VOLTAGE THRESHOLD FOR ANODE HOLE INJECTION OVER THE BARRIER
Margin comments

The line under comment:

    An electron tunnels elastically from the cathode conduction edge into an anode of the same semiconductor. The hole it creates can pass over the oxide barrier if energy permits, which requires
        q Vox ≥ Eg + Φh.

[1] On the symbols

q is the positive elementary charge. Electron energies count upwards, and the depth of a hole counts downwards from the valence edge. Eg is the band gap of the electrodes. Φh is the hole barrier: the distance from the silicon valence edge down to the oxide valence edge, both taken at the anode interface. Vox is the potential difference between the two faces of the oxide. Vg is the voltage applied between the neutral interiors of the electrodes, positive at the anode.

Premises for the threshold:
  • One electron creates one electron–hole pair, at the anode interface plane.
  • No energy is exchanged with phonons, and none is lost in the oxide.
  • The anode layer at the interface holds no free carriers, so its conduction-edge states are empty and the arriving electron finds no hole to recombine with.
  • The oxide field is uniform, and image forces are left out.

[2] On "Vox": where the rest of the applied voltage goes

Take two n-type silicon electrodes of equal doping on 6 nm of SiO2. Equal doping puts both Fermi levels at the same distance from their bulk conduction edges, so the bulk edges differ by q Vg. Follow the conduction edge from the cathode interior to the anode interior. It falls by q ψc in the accumulated cathode, by q Vox between the two oxide faces, and by q ψa in the depleted anode. The silicon–oxide offsets at the two faces cancel. Hence

    Vg = Vox + ψc + ψa.

The anode drop follows from electrostatics. Let N be the density of fully ionised donors and W the depletion width, with no charge in the oxide or at its interfaces. The field in the silicon falls linearly from q N W/εs at the interface to zero at depth W, so

    ψa = q N W²/(2 εs).

Continuity of the displacement gives q N W = C Vox, where C = εox/tox is the oxide capacitance per area. Eliminating W,

    ψa = a Vox²,   a = C²/(2 q εs N).

With ψc treated as a fixed number, the oxide voltage at a given Vg is the positive root of a quadratic:

    Vox = 2 (Vg − ψc) / [1 + √(1 + 4 a (Vg − ψc))].

Inputs: Eg = 1.12 eV (compiled value at 300 K, Wing 2021) and relative permittivity of silicon 11.7 (compiled value at 300 K, Ioffe Institute). The model adds these assumed parameters: Φh = 4.6 eV, relative oxide permittivity 3.9, N = 1 × 10²⁰ cm⁻³ and ψc = 0.1 V. The voltages below belong to this model.

[3] WRONG ATTEMPT: the gate voltage is used in place of the oxide voltage, and the answer is false

  (a) The voltage Vg is applied between cathode and anode.
  (b) The electron therefore arrives q Vg above the anode conduction edge at the interface.
  (c) Creating a pair costs Eg, so the hole can lie q Vg − Eg below the valence edge.
  (d) The hole clears the barrier when q Vg − Eg = Φh.
  (e) Wrong answer: injection over the barrier begins at
          Vg = (Eg + Φh)/q = 5.72 V.

[4] The symptom: the energy account does not close

Set the gate to the voltage in (e) and divide it as in [2]. The oxide receives Vox = 5.34 V, so an electron starting at the cathode conduction edge brings 5.34 eV to the anode interface, measured from the conduction edge there. A hole at the top of the barrier, with both electrons left at the conduction edge, costs Eg + Φh = 5.72 eV. The attempt spends 0.384 eV that the electron does not have.

The missing amount equals q (ψc + ψa) at this bias. That identifies its origin: the attempt has credited the electron with the two voltage drops inside the silicon.

[5] The faulty line is (b)

Line (a) is sound. Line (b) turns a difference between two electrode interiors into a difference between two interface edges. The electron starts at the cathode face, after the drop ψc, and creates the pair at the anode face, before the drop ψa. Neither drop lies between its start and its collision. Lines (c) to (e) inherit the error; their energy balance is correct once the arrival energy is correct.

[6] Mended derivation, first step: the arrival energy

Put the zero of energy at the anode conduction edge at the interface. Both electrodes are the same semiconductor, so the cathode conduction edge at its interface lies at q Vox. Elastic passage keeps the total energy, and the electron arrives with

    E₀ = q Vox.

This also holds where the path runs through the oxide conduction band, as long as no energy is lost there. An electron that starts an energy ε above the cathode edge and loses an energy ℓ on the way would arrive with q Vox + ε − ℓ. The line under comment takes ε = ℓ = 0.

[7] Second step: why "at most"

The collision lifts a valence electron out of a state at depth w. Before the collision the valence electron has energy −Eg − w. Afterwards two electrons occupy conduction states with energies e₁ and e₂, neither of them below zero. Energy conservation reads

    q Vox + (−Eg − w) = e₁ + e₂,

and therefore

    w = q Vox − Eg − e₁ − e₂ ≤ q Vox − Eg.

The greatest depth allowed by energy belongs to e₁ = e₂ = 0: both electrons end at the conduction edge. The gap is subtracted once, because the arriving electron stays in the conduction band and one electron crosses the gap.

The argument uses energy alone. Conservation of crystal momentum can exclude some of these final states but cannot add any, so the bound remains a bound.

[8] Third step: where the top of the barrier is

The electron energy bands of the oxide rise from the anode towards the cathode. At distance y from the anode, the oxide valence edge therefore lies at depth

    Φh − q Vox y/tox

below the silicon valence edge of the anode interface. This depth is greatest at y = 0. A hole that clears the barrier at the anode face meets no higher one further on.

At the anode face the oxide has propagating valence states at depths of Φh and more. Passage over the barrier thus needs w ≥ Φh. Together with [7],

    q Vox ≥ Eg + Φh.

This is a necessary condition. It fixes the oxide voltage at the threshold to

    V* = (Eg + Φh)/q = 5.72 V.

The number is that of the wrong answer, but it belongs to a different pair of points: the two faces of the oxide.

[9] From the oxide threshold to the gate threshold

Insert V* into the voltage balance of [2]:

    Vg* = V* + ψc + a V*².

At threshold the anode is depleted over W = 2.05 nm, and the drop there is ψa = 0.326 V. The gate voltage needed is

    Vg* = 6.15 V.

The thickness tox does not appear in V*, but it does appear in Vg*. At fixed Vox the anode drop varies as 1/(N tox²): doubling the donor density halves it, and doubling the oxide thickness divides it by four. A correction found for one pair of N and tox therefore cannot be carried over unchanged to every other pair.

[10] Below threshold: what the hole still has to cross

For Eg < q Vox < Eg + Φh a pair can be created, but even the deepest hole lies below the top of the barrier in hole energy. The missing height is

    Δ = Φh − w = Eg + Φh − q Vox,

with w at its maximum. The barrier of [8] falls linearly, so this hole reaches an allowed oxide state after the distance

    d = tox Δ/(q Vox).

The distance fits inside the film if Δ ≤ q Vox, that is, if 2 q Vox ≥ Eg + Φh. At a lower oxide voltage the forbidden region spans the whole film.

For the case that fits, take a parabolic dispersion with hole mass m in the oxide and motion normal to the interface. The WKB exponent is twice the integral of the decay constant:

    B = (2/ħ) ∫₀ᵈ √[2 m (Δ − q Vox y/tox)] dy
      = 4 √(2m) Δ^(3/2) tox / (3 ħ q Vox).

With the prefactor set to one, the transmission factor is exp(−B). It tends to one as Δ tends to zero, so in this description the tunnelling regime joins the over-barrier regime continuously at V*.

[11] Size of the error for the 6 nm oxide

On the gate-voltage scale:
    wrong threshold        5.72 V
    mended threshold       6.15 V
    shortfall              0.426 V

The wrong threshold is too low by 6.94 percent of the mended one.

On the energy scale, at the gate voltage of the wrong answer:
    oxide voltage          5.34 V
    greatest hole depth    4.22 eV
    barrier left, Δ        0.384 eV
    tunnelling distance    0.432 nm

With an assumed oxide hole mass of 0.5 free-electron masses, B = 1.29 and the transmission factor is 0.274. The attempt announces free passage over the barrier at a bias where the deepest hole must still tunnel.

The wrong attempt's hole depth q Vg − Eg exceeds the mended greatest depth q Vox − Eg at every gate voltage plotted, here for tox = 6 nm, N = 1 × 10²⁰ cm⁻³ and ψc = 0.1 V. The wrong line meets the barrier Φh = 4.6 eV at 5.72 V, the mended curve only at 6.15 V. At the wrong threshold, the vertical distance from the mended curve up to the barrier is the missing height Δ.

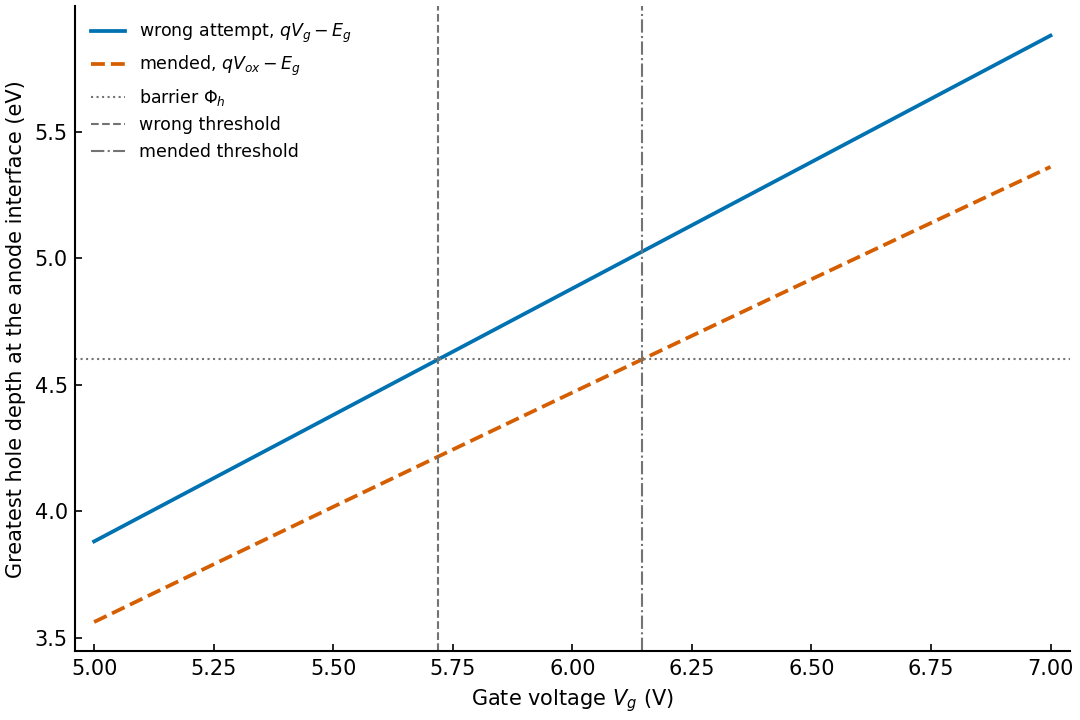

[12] On "at the anode interface plane": what this premise carries

Suppose the pair is created deeper in the depleted layer, at a plane where the bands lie q ψ below their interface position. Both final electrons can then end at energy −q ψ. Conservation places the hole at

    Eh = −2 q ψ − q Vox.

If the hole returns to the interface without losing energy, its depth below the valence edge there is

    w′ = q Vox + 2 q ψ − Eg.

The factor 2 counts the two electrons that end in the lowered band. Putting ψ = 0 recovers [7]. For ψ > 0 the energy threshold becomes q Vox = Eg + Φh − 2 q ψ.

This does not rescue line (b). Replacing Vox by Vg adds ψc + ψa, whereas the collision at depth adds 2ψ. The two agree for a plane with 2ψ = ψc + ψa and differ for every other plane. The potential to insert follows from the place where the electron starts and the place where the pair is created.